\section*{Mid-gap end states of a dimerised well chain}

\subsection*{1. Premises and conventions}

A particle of mass $m$ moves on a line. The potential is $0$ inside $2N$ identical wells of width $w$ and $V_0>0$ everywhere else, including both outer half-lines. Here $N\ge 2$. The barriers between the wells have widths $d_1,d_2,d_1,\dots,d_1$, so that the first and the last are $d_1$. For $0<E<V_0$ put
\begin{equation}
k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(V_0-E)}}{\hbar}.
\end{equation}

An isolated well has an even bound level $E_0$, fixed by
\begin{equation}
\kappa=k\tan\frac{kw}{2}. \label{iso}
\end{equation}
The values of $k$ and $\kappa$ at $E_0$ are $k_0$ and $\kappa_0$.

Regime: $d_1,d_2\to\infty$ with $N$ and $d_1-d_2$ fixed. The levels studied are those that tend to $E_0$. With $d=\min(d_1,d_2)$, the small parameter is $\varepsilon=e^{-\kappa_0 d}$.

Goal: derive the chain equations from wave-function matching, solve them for every $N$, and find when two levels lie in the gap.

\subsection*{2. Matching the wells}

Let well $n$ have edges $x_n^-<x_n^+$. In the adjoining barriers write
\begin{align}
x<x_n^-:&\quad \psi=L_n e^{\kappa(x-x_n^-)}+P_n e^{-\kappa(x-x_n^-)},\\
x>x_n^+:&\quad \psi=R_n e^{-\kappa(x-x_n^+)}+Q_n e^{\kappa(x-x_n^+)}.
\end{align}
$L_n,R_n$ belong to waves that decay away from the well, $P_n,Q_n$ to waves that reach it from its neighbours. Let $D_n$ be the barrier between wells $n$ and $n+1$. Both forms describe the same function there, hence
\begin{equation}
P_{n+1}=R_n e^{-\kappa D_n},\qquad Q_n=L_{n+1}e^{-\kappa D_n}. \label{link}
\end{equation}
Normalisability on the outer half-lines gives $P_1=Q_{2N}=0$.

Split $\psi$ in well $n$ into parts even and odd about its centre.

\textbf{Even part.} Put $c_n=(L_n+R_n)/2$ and $g_n=(P_n+Q_n)/2$. At the right edge its value is $c_n+g_n$ and its slope is $\kappa(g_n-c_n)$. Inside, it is proportional to a cosine, with logarithmic derivative $-T$ at that edge, where $T=k\tan(kw/2)$. Therefore
\begin{equation}
F(E)\,c_n=g_n,\qquad F(E)=\frac{\kappa-T}{\kappa+T}. \label{even}
\end{equation}
By \eqref{iso}, $F(E_0)=0$.

\textbf{Odd part.} Put $o_n=(R_n-L_n)/2$ and $h_n=(Q_n-P_n)/2$. The logarithmic derivative of the inner sine is $C=k\cot(kw/2)$, so
\begin{equation}
(\kappa+C)\,o_n=(\kappa-C)\,h_n. \label{odd}
\end{equation}
At $E_0$, $\kappa+C=k_0[\tan(k_0w/2)+\cot(k_0w/2)]>0$, because \eqref{iso} makes the tangent positive. The factor stays away from zero near $E_0$.

\textbf{Orders.} Scale the solution so that the largest of all $|L_n|,|R_n|$ is 1. By \eqref{link} every $P_n,Q_n$ is $O(e^{-\kappa d})$. By \eqref{odd} so is $o_n$, hence $L_n$ and $R_n$ equal $c_n+O(e^{-\kappa d})$. In the well with the largest amplitude $|c_n|\to1$, and \eqref{even} gives $F(E)=O(e^{-\kappa d})$. Section 3 shows $F'(E_0)\neq0$, so $E-E_0=O(e^{-\kappa d})$. The exponent then changes by $(\kappa-\kappa_0)d=O(d\,e^{-\kappa d})\to0$, and $\kappa$ may be replaced by $\kappa_0$ in \eqref{link} at relative cost $O(d\varepsilon)$. Equation \eqref{even} becomes
\begin{equation}
F'(E_0)(E-E_0)c_n=\tfrac12\left(e^{-\kappa_0D_{n-1}}c_{n-1}+e^{-\kappa_0D_n}c_{n+1}\right)+O(d\varepsilon^2), \label{first}
\end{equation}
with $c_0=c_{2N+1}=0$.

\subsection*{3. The hopping energy}

From the definitions,
\begin{equation}
\frac{d\kappa}{dE}=-\frac{m}{\hbar^2\kappa},\qquad \frac{dk}{dE}=\frac{m}{\hbar^2k}.
\end{equation}
At $E_0$, $\tan(k_0w/2)=\kappa_0/k_0$, so
\begin{equation}
\frac{dT}{dE}=\frac{m}{\hbar^2k_0}\left[\frac{\kappa_0}{k_0}+\frac{k_0w}{2}\left(1+\frac{\kappa_0^2}{k_0^2}\right)\right].
\end{equation}
The numerator of $F$ vanishes at $E_0$ and its denominator is $2\kappa_0$. Hence
\begin{equation}
F'(E_0)=\frac{1}{2\kappa_0}\left(\frac{d\kappa}{dE}-\frac{dT}{dE}\right)
=-\frac{m(k_0^2+\kappa_0^2)(2+\kappa_0w)}{4\hbar^2\kappa_0^2k_0^2}<0. \label{fprime}
\end{equation}
Division of \eqref{first} by $F'(E_0)$ gives
\begin{equation}
(E-E_0)c_n=-t(D_{n-1})c_{n-1}-t(D_n)c_{n+1}+O(d\varepsilon^2), \label{tb}
\end{equation}
\begin{equation}
t(D)=\frac{2\hbar^2\kappa_0^2k_0^2}{m(k_0^2+\kappa_0^2)(2+\kappa_0w)}\,e^{-\kappa_0D}>0. \label{hop}
\end{equation}
With $t_1=t(d_1)$ and $t_2=t(d_2)$ the prefactor cancels in the ratio:
\begin{equation}
\rho=\frac{t_1}{t_2}=e^{-\kappa_0(d_1-d_2)}. \label{rho}
\end{equation}

Divide \eqref{tb} by $\varepsilon$. The leading matrix is then fixed, real, symmetric and tridiagonal with nonzero off-diagonal entries. Its eigenvalues are simple, since $c_1$ determines every other $c_n$. The correction is $O(d\varepsilon)\to0$, and simple roots of a determinant persist under a vanishing perturbation. So the leading matrix gives all $2N$ values of $(E-E_0)/\varepsilon$ in the limit. From here on, the correction is dropped.

\subsection*{4. Solving the chain}

Let $a_j=c_{2j-1}$ and $b_j=c_{2j}$ be the amplitudes on sublattices A and B of cell $j=1,\dots,N$. Put $\mu=E_0-E$. Then
\begin{align}
\mu a_j&=t_1b_j+t_2b_{j-1},& b_0&=0, \label{ea}\\
\mu b_j&=t_1a_j+t_2a_{j+1},& a_{N+1}&=0. \label{eb}
\end{align}
Reversal of all $b_j$ turns a solution for $\mu$ into one for $-\mu$, so the levels lie in pairs about $E_0$.

Use the Chebyshev polynomials $U_{j-1}(\cos\theta)=\sin j\theta/\sin\theta$, with $U_{-1}=0$ and $U_j+U_{j-2}=2cU_{j-1}$, where $c=\cos\theta$. Try
\begin{equation}
b_j=U_{j-1}(c),\qquad a_j=\frac{t_1U_{j-1}(c)+t_2U_{j-2}(c)}{\mu}. \label{ansatz}
\end{equation}
This satisfies \eqref{ea}. Inserted in \eqref{eb}, it gives
\begin{equation}
\mu^2=t_1^2+t_2^2+2t_1t_2c. \label{disp}
\end{equation}
The remaining condition $a_{N+1}=0$ reads
\begin{equation}
p(c)=\rho\,U_N(c)+U_{N-1}(c)=0. \label{quant}
\end{equation}
$p$ has degree $N$. If it has $N$ distinct real roots with $\mu^2>0$, then \eqref{disp} gives $2N$ distinct levels $\pm\mu$, which is the whole spectrum.

\subsection*{5. Counting the roots: the threshold}

At $\theta_r=r\pi/(N+1)$, $r=1,\dots,N$, one has $U_N=0$ and $\sin N\theta_r=\sin(r\pi-\theta_r)=(-1)^{r+1}\sin\theta_r$. Thus
\begin{equation}
p(\cos\theta_r)=(-1)^{r+1}.
\end{equation}
The sign alternates over $N$ points, which places $N-1$ roots in $-1<c<1$. One root remains. At the lower end of the interval,
\begin{equation}
p(-1)=(-1)^N\left[(N+1)\rho-N\right],
\end{equation}
while $p(\cos\theta_N)=(-1)^{N+1}$.

\begin{itemize}
\item If $\rho>N/(N+1)$, these signs differ. The last root lies between $-1$ and $\cos\theta_N$.
\item If $\rho=N/(N+1)$, the last root is $c=-1$, and $|\mu|=t_2-t_1=t_2/(N+1)$.
\item If $\rho<N/(N+1)$, the signs agree. For $c\to-\infty$ the leading term $\rho(2c)^N$ has sign $(-1)^N$, opposite to that of $p(-1)$. The last root lies at $c<-1$.
\end{itemize}

For $|c|<1$, \eqref{disp} gives $|t_2-t_1|<|\mu|<t_1+t_2$: these are band states. For $c<-1$ it gives $|\mu|<t_2-t_1$: two levels inside the gap. Hence
\begin{equation}
\text{two end states exist}\iff \rho<\frac{N}{N+1}
\iff d_1-d_2>\frac{1}{\kappa_0}\ln\left(1+\frac1N\right). \label{thr}
\end{equation}
The outer barriers of the row must therefore exceed the alternate ones by a finite amount, which shrinks to zero as $N\to\infty$.

The scaled distance $|\mu|/t_2$ of the levels from $E_0$ is plotted against $\rho$ for $N=3$, together with the band edges; each level curve stands for a pair $\pm\mu$. The innermost pair crosses the lower band edge at $\rho=3/4$: to the left of this value it lies in the gap, to the right all three pairs lie in the bands.

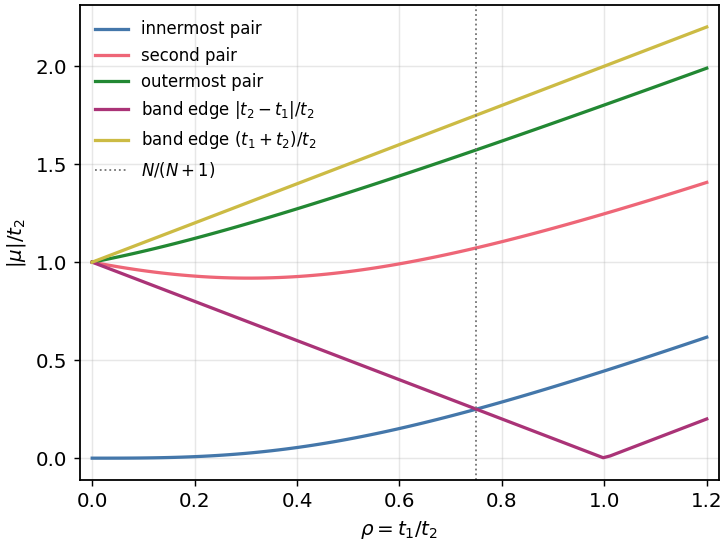

\subsection*{6. Energies for finite $N$}

Below threshold put $c=-\cosh\eta$ with $\eta>0$, and write $s_j=\sinh j\eta$. Then $U_{j-1}(c)=(-1)^{j-1}s_j/s_1$, and \eqref{quant} becomes
\begin{equation}
\rho=\frac{s_N}{s_{N+1}}. \label{eta}
\end{equation}
Insert this in \eqref{disp}:
\begin{equation}
\mu^2=t_2^2\,\frac{s_{N+1}^2+s_N^2-2s_Ns_{N+1}\cosh\eta}{s_{N+1}^2}.
\end{equation}
For any $x,y$, squaring $\sinh(x-y)=\sinh x\cosh y-\cosh x\sinh y$ and using $\cosh^2=1+\sinh^2$ gives
\begin{equation}
\sinh^2x+\sinh^2y-2\sinh x\sinh y\cosh(x-y)=\sinh^2(x-y).
\end{equation}
With $x=(N+1)\eta$ and $y=N\eta$ the numerator is $s_1^2$. Therefore
\begin{equation}
E=E_0\mp t_2\,\frac{\sinh\eta}{\sinh(N+1)\eta}. \label{exact}
\end{equation}
This is nonzero, so $\mu^2>0$ as required in Section 4.

\subsection*{7. Amplitudes}

Let $\sigma=\pm1$ be the sign of $\mu$; $\sigma=+1$ is the lower level. From \eqref{ansatz},
\begin{equation}
b_j=(-1)^{j-1}\frac{s_j}{s_1},\qquad
a_j=\frac{t_2(-1)^{j-1}}{\mu s_1}\left(\rho s_j-s_{j-1}\right).
\end{equation}
By \eqref{eta} and the addition theorem, $s_Ns_j-s_{N+1}s_{j-1}=s_1s_{N+1-j}$. With \eqref{exact},
\begin{equation}
a_j=\sigma(-1)^{j-1}\frac{s_{N+1-j}}{s_1}. \label{amp}
\end{equation}

Each stationary state thus has equal total weight on A and B. It is a mirror-symmetric or antisymmetric combination of both ends: reflection exchanges $a_j$ with $b_{N+1-j}$ and multiplies the state by $\sigma(-1)^{N+1}$. The difference of the two stationary states lives on A alone and is largest at the left end. Their sum lives on B alone and is largest at the right end.

A particle prepared in the A combination is not stationary. The two components acquire a relative phase $2|\mu|\tau/\hbar$ in time $\tau$. At phase $\pi$ the difference has become the sum, so the transfer time is
\begin{equation}
\tau=\frac{\pi\hbar}{2|\mu|}. \label{time}
\end{equation}

\subsection*{8. Long chains}

Fix $\rho<1$ and let $N$ grow within the chain equations; \eqref{thr} holds once $N>\rho/(1-\rho)$. Put $q=e^{-\eta}$, so $0<q<1$. Equation \eqref{eta} becomes
\begin{equation}
\frac{q}{\rho}=\frac{1-q^{2N+2}}{1-q^{2N}}=1+\frac{q^{2N}}{1+q^2+\dots+q^{2N-2}}. \label{q}
\end{equation}
Each of the $N$ terms in the last denominator exceeds $q^{2N}$, so
\begin{equation}
\rho<q<\rho\left(1+\frac1N\right).
\end{equation}
Hence $q\to\rho$, and $q^{2N}<\rho^{2N}(1+1/N)^{2N}<e^2\rho^{2N}$. Returned to \eqref{q}, this gives $q=\rho[1+O(\rho^{2N})]$.

In terms of $q$, \eqref{exact} is
\begin{equation}
|\mu|=t_2\,\frac{q^N(1-q^2)}{1-q^{2N+2}}.
\end{equation}
Since $q^N=\rho^N[1+O(N\rho^{2N})]$ and $t_2\rho=t_1$,
\begin{equation}
E=E_0\pm t_1(1-\rho^2)\rho^{N-1}\left[1+O(N\rho^{2N})\right]. \label{asym}
\end{equation}
For the A combination, \eqref{amp} gives at fixed $j$
\begin{equation}
\frac{a_j}{a_1}=(-q)^{j-1}\,\frac{1-q^{2(N+1-j)}}{1-q^{2N}}\longrightarrow(-\rho)^{j-1}. \label{decay}
\end{equation}
The amplitude alternates in sign from cell to cell and decays by the factor $\rho$. As $N\to\infty$ the splitting vanishes, and the two one-sublattice states become stationary at $E_0$.

\subsection*{9. Illustration: six Cl vacancies on Cu(100)}

\textbf{Model.} A straight row of six vacancies in a chlorine layer on Cu(100), $N=3$. Each vacancy is a square well for motion along the row. All parameters are assumed: effective mass 1 $m_e$, depth $V_0=$ 1 eV, well width $w=$ 0.4 nm, site spacing $s=$ 0.36 nm. The centres of successive vacancies are alternately $4s$ and $3s$ apart, so $d_1=4s-w=$ 1.04 nm and $d_2=3s-w=$ 0.680 nm. The numbers below are results of this model.

\textbf{Single well.} Let $z=k_0w/2$ and $z_0=w\sqrt{2mV_0}/(2\hbar)=$ 1.02. On $0<z<\pi/2$, \eqref{iso} is equivalent to $\cos z=z/z_0$, with root $z=$ 0.750. Since $z_0<\pi/2$, this is the one bound level of the well. It gives $E_0=$ 0.536 eV above the well bottom and $\kappa_0=$ 3.49 nm$^{-1}$.

\textbf{Chain.} Equations \eqref{hop} and \eqref{rho} give
\begin{itemize}
\item $t_1=$ 7.76 meV and $t_2=$ 27.3 meV;
\item $\rho=$ 0.285, below the threshold $N/(N+1)=3/4$;
\item equivalently, $d_1-d_2=s$ exceeds the required 0.0824 nm.
\end{itemize}
Two end states exist. Equation \eqref{eta} has the root $\eta=$ 1.26, and \eqref{exact} puts the levels at $E_0\pm$ 0.5780 meV. The asymptotic form \eqref{asym} gives $\pm$ 0.5772 meV. The half-gap $t_2-t_1$ is 19.5 meV. On the A wells the amplitudes stand as 1 to −0.283 to 0.0745; the long-chain law \eqref{decay} gives 1 to −0.285 to 0.0810. The transfer time \eqref{time} is 1.79 ps.

\textbf{Check by full matching.} The pair $(\psi,\psi')$ crosses a well and a barrier of width $D$ by the matrices
\begin{equation}
\begin{pmatrix}\cos kw&k^{-1}\sin kw\\-k\sin kw&\cos kw\end{pmatrix},\qquad
\begin{pmatrix}\cosh\kappa D&\kappa^{-1}\sinh\kappa D\\\kappa\sinh\kappa D&\cosh\kappa D\end{pmatrix}.
\end{equation}
Start from $(1,\kappa)$ at the left edge of the row and proceed to its midpoint. There $\psi'=0$ selects the even levels and $\psi=0$ the odd ones. No expansion in $\varepsilon$ enters. The two mid-gap roots have half-splitting 0.5783 meV, and their mean is displaced from $E_0$ by 0.031 meV. The even level is the lower one, as $\sigma(-1)^{N+1}=+1$ requires for $\sigma=+1$ and $N=3$.